# Mid-gap isolation by a diatomic phononic-crystal tether

A chain of alternating masses $m_1>m_2$ joined by equal springs has a frequency gap in which it carries no travelling wave. At the centre of the gap, measured in squared frequency, the amplitude of the decaying wave is multiplied by $-m_2/m_1$ from each cell to the next. The anchor-limited quality factor of a resonator held by $N$ cells grows asymptotically as $(m_1/m_2)^{2N}$, with a prefactor set by the ends of the chain.

## Premises and conventions

1. **Motion.** All parts move along the tether axis and respond linearly. Displacements are positive from the resonator towards the anchor, and tension is positive in a stretched spring. Amplitudes are complex peak values with the time factor $e^{-i\omega t}$, $\omega>0$.
2. **Tether.** There are $N$ identical cells. Counted from the resonator, each consists of a spring $K$, a light mass $m_2$, a second spring $K$ and a heavy mass $m_1$. One further spring $K$ joins the last heavy mass to the anchor; for $N=0$ it joins the resonator itself to the anchor. The masses are rigid, and the springs are massless and lossless.
3. **Anchor.** The anchor is a massless point that resists motion with a force equal to $-Z$ times its velocity. The mechanical impedance $Z$ is real and positive. The model contains no other loss.
4. **Resonator.** One mode is represented by a mass $M>m_2$ on a lossless spring $k$ to a fixed frame, and it is attached to one tether. A force $F_d$ drives it at the frequency $\omega_0$ defined below. The spring $k$ is chosen so that the loaded resonator is at resonance there, which means that $F_d$ is in quadrature with the resonator's displacement.
5. **Quality factor.** In the steady state $Q=\omega_0W/P$, where $W$ is the time-averaged energy stored in the resonator and the tether, and $P$ is the time-averaged power absorbed by the anchor.

The mass ratio, the gap edges and the mid-gap frequency are denoted by

$$r=\frac{m_1}{m_2}>1,\qquad \omega_-^2=\frac{2K}{m_1},\qquad \omega_+^2=\frac{2K}{m_2},\qquad \omega_0^2=K\left(\frac1{m_1}+\frac1{m_2}\right).$$

Thus $\omega_0^2$ is the arithmetic mean of $\omega_-^2$ and $\omega_+^2$. The finite tether is described by the dimensionless quantities

$$\xi=\frac{m_2\omega_0}{Z},\qquad \varepsilon=r^{-2N-1},\qquad \Delta=1+\varepsilon+i\xi .$$

## Statement

**Decay in the gap.** Write $\omega^2=\omega_0^2+\tfrac12\delta\,(\omega_+^2-\omega_-^2)$, so that the gap is $-1<\delta<1$. In the gap the decaying wave is multiplied by $-e^{-\gamma}$ per cell, where $\gamma>0$ obeys

$$\sinh\frac{\gamma}{2}=\sqrt{1-\delta^2}\;\sinh\frac{\ln r}{2}. \tag{1}$$

The decay is strongest at $\omega=\omega_0$, where

$$e^{-\gamma}=\frac{m_2}{m_1}. \tag{2}$$

**Quality factor.** Under premises 1 to 5, for every $N\ge0$,

$$Q_N=\frac{M+\mu_N}{m_2}\,\frac{|\Delta|^2}{\xi}\,r^{2N}, \tag{3}$$

where the mass that the tether adds to the mode is

$$\mu_N=\mu\,\bigl(1-r^{-2N}\bigr)\,\frac{1+\xi^2+\varepsilon}{|\Delta|^2},\qquad \mu=\frac{m_1m_2}{m_1-m_2}. \tag{4}$$

**Long tether and lower bound.** As $N\to\infty$, the ratio $Q_N/r^{2N}$ tends to a constant $\hat Q$:

$$Q_N\sim\hat Q\left(\frac{m_1}{m_2}\right)^{2N},\qquad \hat Q=\frac{M+\mu}{m_2}\left(\frac{Z}{m_2\omega_0}+\frac{m_2\omega_0}{Z}\right). \tag{5}$$

For every $N$ and every $Z>0$,

$$Q_N>\frac{2M}{m_2}\left(\frac{m_1}{m_2}\right)^{2N}. \tag{6}$$

## Proof

### 1. Transfer matrix of a cell

Let $u_n$ and $v_n$ be the displacements of the heavy and the light mass of cell $n$, and let $u_0$ be that of the resonator. Let $Kf_n$ be the tension in the spring on the anchor side of the mass with displacement $u_n$, and $Kg_n$ the tension in the spring between the two masses of cell $n$.

The extension of a spring is its tension divided by $K$. The net force on a mass is the tension on its anchor side minus the tension on its resonator side, and by Newton's second law this equals $-\omega^2$ times the product of mass and displacement. With $p_j=m_j\omega^2/K$, the four elements of a cell therefore give, in order,

$$v_n=u_{n-1}+f_{n-1},\qquad g_n=f_{n-1}-p_2v_n,\qquad u_n=v_n+g_n,\qquad f_n=g_n-p_1u_n. \tag{7}$$

Eliminating $v_n$ and $g_n$ leaves

$$\begin{pmatrix}u_n\\ f_n\end{pmatrix}=T\begin{pmatrix}u_{n-1}\\ f_{n-1}\end{pmatrix},\qquad T=\begin{pmatrix}1-p_2&2-p_2\\ p_1p_2-p_1-p_2&\;1-p_2-p_1(2-p_2)\end{pmatrix}. \tag{8}$$

Each of the four steps in (7) is a shear of unit determinant, so $\det T=1$. The two eigenvalues are then reciprocal, $\lambda$ and $1/\lambda$, and their sum is the trace:

$$\lambda+\frac1\lambda=(2-p_1)(2-p_2)-2. \tag{9}$$

### 2. The gap and its point of strongest decay

A travelling wave has $|\lambda|=1$ and so needs a trace between $-2$ and $2$. For $\omega_-<\omega<\omega_+$ we have $p_1>2$ and $p_2<2$. The product in (9) is negative, the trace lies below $-2$, and both eigenvalues are real and negative. They can be written $-e^{\mp\gamma}$ with $\gamma>0$. Since $2\cosh\gamma-2=4\sinh^2(\gamma/2)$, equation (9) becomes

$$4\sinh^2\frac\gamma2=-(2-p_1)(2-p_2).$$

In terms of $\delta$ the two factors are

$$2-p_1=-(r-1)(1+\delta),\qquad 2-p_2=\frac{r-1}{r}\,(1-\delta).$$

Hence

$$4\sinh^2\frac\gamma2=\frac{(r-1)^2}{r}\,(1-\delta^2).$$

Because $(r-1)^2/r=(r^{1/2}-r^{-1/2})^2=4\sinh^2(\tfrac12\ln r)$, the positive square root gives (1). The right side of (1) is largest at $\delta=0$, and the hyperbolic sine is an increasing function. The largest decay exponent is therefore $\gamma=\ln r$, reached at $\omega_0$, which proves (2).

### 3. The two waves at mid-gap

At $\omega_0$ we have $p_1=1+r$ and $p_2=1+1/r$, so that $p_1p_2=p_1+p_2$. The matrix (8) becomes triangular:

$$T=\begin{pmatrix}-1/r&1-1/r\\ 0&-r\end{pmatrix}.$$

The eigenvalue $-1/r$ has the eigenvector $(1,\,0)$, and the eigenvalue $-r$ has the eigenvector $(1,\,-(r+1))$.

The first eigenvector shows the mechanism of the decay. It has $f_n=0$, so the springs between cells are unstretched and $v_n=u_{n-1}$. Each cell then vibrates as a free pair of masses on one spring, whose natural frequency is $\omega_0$. A free vibrating pair has zero total momentum, $m_2v_n+m_1u_n=0$, and consequently $u_n=-(m_2/m_1)\,u_{n-1}$.

The eigenvectors are independent, so any motion at $\omega_0$ is a superposition of the two. With $v_n$ taken from the first relation in (7),

$$\begin{aligned}u_n&=u_0\left[A\,(-1/r)^n+B\,(-r)^n\right],\\ f_n&=-u_0\,(r+1)\,B\,(-r)^n,\\ v_n&=u_0\left[A\,(-1/r)^{n-1}+B\,(-r)^n\right].\end{aligned} \tag{10}$$

Setting $n=0$ in the first line requires $A+B=1$.

### 4. Matching to the anchor

Let $w$ be the displacement of the anchor. The last spring pulls on it with the force $-Kf_N$, and the impedance exerts the force $+i\omega_0Zw$. The anchor is massless, so these forces cancel:

$$Kf_N=i\omega_0Zw. \tag{11}$$

The extension of the last spring is $f_N=w-u_N$. Eliminating $w$ gives

$$u_N=-\left(1+\frac{iK}{\omega_0Z}\right)f_N .$$

The definition of $\omega_0$ can be written as

$$K\,\frac{r+1}{r}=m_2\omega_0^2, \tag{12}$$

so $K/(\omega_0Z)=\xi r/(r+1)$. Inserting (10) in the end condition and cancelling $(-1)^Nu_0$ gives

$$A\,r^{-N}+B\,r^N=(r+1+i\xi r)\,B\,r^N,$$

that is, $\varepsilon A=(1+i\xi)B$. Together with $A+B=1$ this yields

$$A=\frac{1+i\xi}{\Delta},\qquad B=\frac{\varepsilon}{\Delta}. \tag{13}$$

The term in $B$ is the wave reflected at the anchor. In $u_n$ its magnitude relative to the decaying wave is $r^{-2(N-n)-1}/\sqrt{1+\xi^2}$, which falls by $r^2$ for each cell counted back from the anchor.

Equations (10), (12) and (13) give the tensions at the two ends of the tether:

$$Kf_0=-\frac{m_2\omega_0^2\,r^{-2N}}{\Delta}\,u_0,\qquad Kf_N=-\frac{m_2\omega_0^2\,(-1/r)^{N}}{\Delta}\,u_0. \tag{14}$$

### 5. Power absorbed by the anchor

The mean power absorbed by the impedance is $\tfrac12Z\omega_0^2|w|^2$. By (11) this equals $|Kf_N|^2/(2Z)$, and with (14) and the definition of $\xi$,

$$P=\frac{\xi\,m_2\omega_0^3}{2|\Delta|^2}\;r^{-2N}\,|u_0|^2. \tag{15}$$

The force on the anchor carries one factor $1/r$ per cell, and the power, being quadratic in that force, carries two.

### 6. Stored energy

The resonator obeys $(k-M\omega_0^2)u_0-Kf_0=F_d$. Premise 4 requires the real part of $F_d/u_0$ to vanish, which by (14) fixes

$$k=M\omega_0^2-m_2\omega_0^2\,r^{-2N}\,\frac{1+\varepsilon}{|\Delta|^2}.$$

This stiffness is positive, because $M>m_2$ and $|\Delta|^2>1+\varepsilon$.

Define the added mass by

$$\mu_N|u_0|^2=\sum_{n=1}^N\left(m_1|u_n|^2+m_2|v_n|^2\right).$$

Multiply the force balance of each mass, and that of the anchor, by the complex conjugate of its own displacement, and add the results. Each tether spring appears in two balances, and its two terms combine into $K$ times the squared modulus of its extension. The sum is

$$F_d\,u_0^*=k|u_0|^2+K\sum_{n=0}^N|f_n|^2+K\sum_{n=1}^N|g_n|^2-\omega_0^2(M+\mu_N)|u_0|^2-i\omega_0Z|w|^2 .$$

The first three terms on the right are four times the mean potential energy, and the fourth is minus four times the mean kinetic energy. At resonance the left side is imaginary, so the two mean energies are equal. Their sum is

$$W=\tfrac12\,\omega_0^2\,(M+\mu_N)\,|u_0|^2. \tag{16}$$

To evaluate $\mu_N$, insert (10). The cross term in $m_1|u_n|^2$ is $2rm_2|u_0|^2\operatorname{Re}(AB^*)$. The cross term in $m_2|v_n|^2$ has the same size and the opposite sign, so the two cancel and leave

$$m_1|u_n|^2+m_2|v_n|^2=m_2(r+1)\left(|A|^2r^{1-2n}+|B|^2r^{2n}\right)|u_0|^2 .$$

The geometric sums are

$$\sum_{n=1}^Nr^{1-2n}=\frac{r\,(1-r^{-2N})}{r^2-1},\qquad \sum_{n=1}^Nr^{2n}=\frac{r^{2N+2}\,(1-r^{-2N})}{r^2-1},$$

and therefore

$$\mu_N=\frac{m_2r}{r-1}\,\bigl(1-r^{-2N}\bigr)\left(|A|^2+\frac{|B|^2}{\varepsilon}\right).$$

Here $m_2r/(r-1)=\mu$, and (13) turns the last bracket into $(1+\xi^2+\varepsilon)/|\Delta|^2$. This proves (4).

### 7. Quality factor, limit and bound

Inserting (15) and (16) in $Q=\omega_0W/P$ gives (3).

As $N\to\infty$, both $\varepsilon$ and $r^{-2N}$ tend to zero. Then $|\Delta|^2\to1+\xi^2$ and $\mu_N\to\mu$, so that $Q_N/r^{2N}\to(M+\mu)(\xi^{-1}+\xi)/m_2$. This is (5), and it implies $Q_{N+1}/Q_N\to r^2$.

For any $N$ we have $\mu_N\ge0$ and $|\Delta|^2>1+\xi^2\ge2\xi$. Using both inequalities in (3) proves (6). ∎

The end-matching factor $\xi^{-1}+\xi$ takes its smallest value, 2, at $Z=m_2\omega_0$. This is the anchor impedance that gives a long tether its lowest quality factor. By (6), a target $Q_t$ is exceeded for every value of $Z$ if

$$N\ge\frac{\ln\left[Q_tm_2/(2M)\right]}{2\ln r}. \tag{17}$$

## Numerical illustration: a silicon block-and-bridge tether

Take a model tether with mass ratio $r$ = 3, in which rigid blocks are the masses and massless bridges along a cube axis of silicon are the springs. Its dimensions, its density and the resonator mass are assumed parameters, and the results below belong to this model.

**Springs.** The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa. Each bridge is taken to be in uniaxial stress. Zero lateral stress makes each lateral strain $-C_{12}/(C_{11}+C_{12})$ times the axial strain, so Young's modulus is

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},$$

which equals 130 GPa. With an assumed thickness $h$ = 2 µm, bridge width $b$ = 0.5 µm and bridge length $\ell$ = 4 µm, the stiffness $K=Ebh/\ell$ is 3.25 × 10⁴ N/m.

**Masses.** The light block is a square of assumed side 8 µm, with the same thickness and an assumed density $\rho$ = 2300 kg/m³. The heavy block has $r$ times its area. Then $m_2$ = 2.94 × 10⁻¹³ kg and $m_1$ = 8.83 × 10⁻¹³ kg. The resonator mass is assumed to be 30 times $m_2$.

**Gap.** The gap extends from 43.2 MHz to 74.8 MHz, and $\omega_0/2\pi$ = 61.1 MHz. At this frequency the decaying wave falls to 1/3 of its amplitude in each cell, an attenuation of $20\log_{10}r$ = 9.54 dB per cell.

**Anchor.** The anchor is the end of a semi-infinite rod of the same modulus and density, also in uniaxial stress, with cross-section $S$. An outgoing wave $we^{iqz}$ along its axis $z$ has $q=\omega_0\sqrt{\rho/E}$, and its tension at $z=0$ is $iqESw=i\omega_0S\sqrt{E\rho}\,w$. Comparison with (11) gives $Z=S\sqrt{E\rho}$. For thickness $h$ and an assumed width of 20 µm, $Z$ = 6.92 × 10⁻⁴ kg/s and $\xi$ = 0.163.

**Quality factor.** With $\mu=\tfrac32m_2$, equation (5) gives $\hat Q$ = 198. The finite tethers have the following values.

| $N$ | $\mu_N/m_2$, eq. (4) | $Q_N$, eq. (3) | Asymptote, eq. (5) | Bound, eq. (6) |
|---|---|---|---|---|
| 0 | 0 | 331 | 198 | 60 |
| 1 | 1.29 | 1900 | 1780 | 540 |
| 2 | 1.48 | 1.62 × 10⁴ | 1.60 × 10⁴ | 4860 |
| 3 | 1.50 | 1.44 × 10⁵ | 1.44 × 10⁵ | 43740 |
| 4 | 1.50 | 1.30 × 10⁶ | 1.30 × 10⁶ | 3.94 × 10⁵ |
| 5 | 1.50 | 1.17 × 10⁷ | 1.17 × 10⁷ | 3.54 × 10⁶ |

The first cell raises the quality factor by a factor of 5.73 and the fifth by 8.999, compared with the limit $r^2=9$. A target of $Q_t$ = 1.0 × 10⁶ is first exceeded with four cells for the assumed anchor. The right side of (17) is 4.42, so five cells exceed that target for every anchor impedance $Z>0$.

The anchor parameter $\xi$ is varied in the plot of $Q_N/r^{2N}$, with $r$ = 3 and $M/m_2$ = 30 held fixed; a single cell already brings the curve close to the long-tether limit $\hat Q$. That limit falls to 63 at $\xi=1$, just above the bound $2M/m_2$ = 60, and rises for both larger and smaller impedances. The assumed anchor, at $\xi$ = 0.163, lies on the high-impedance side of the minimum.

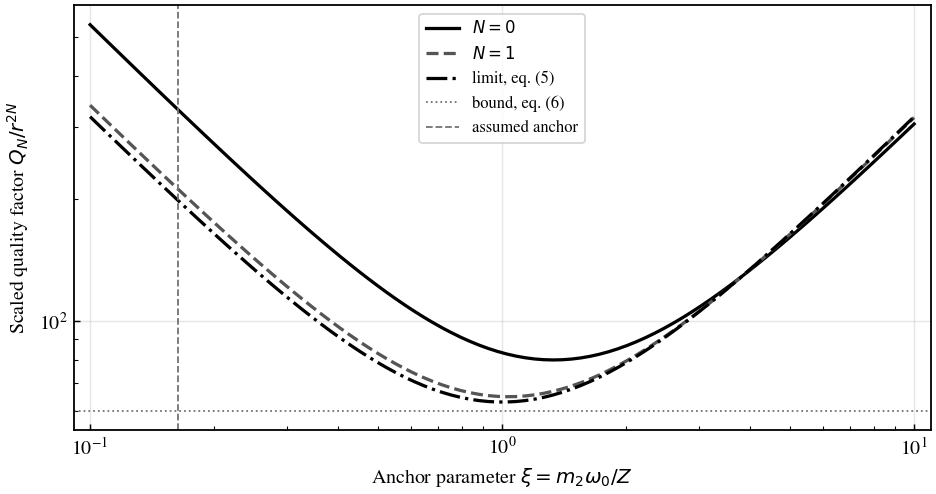

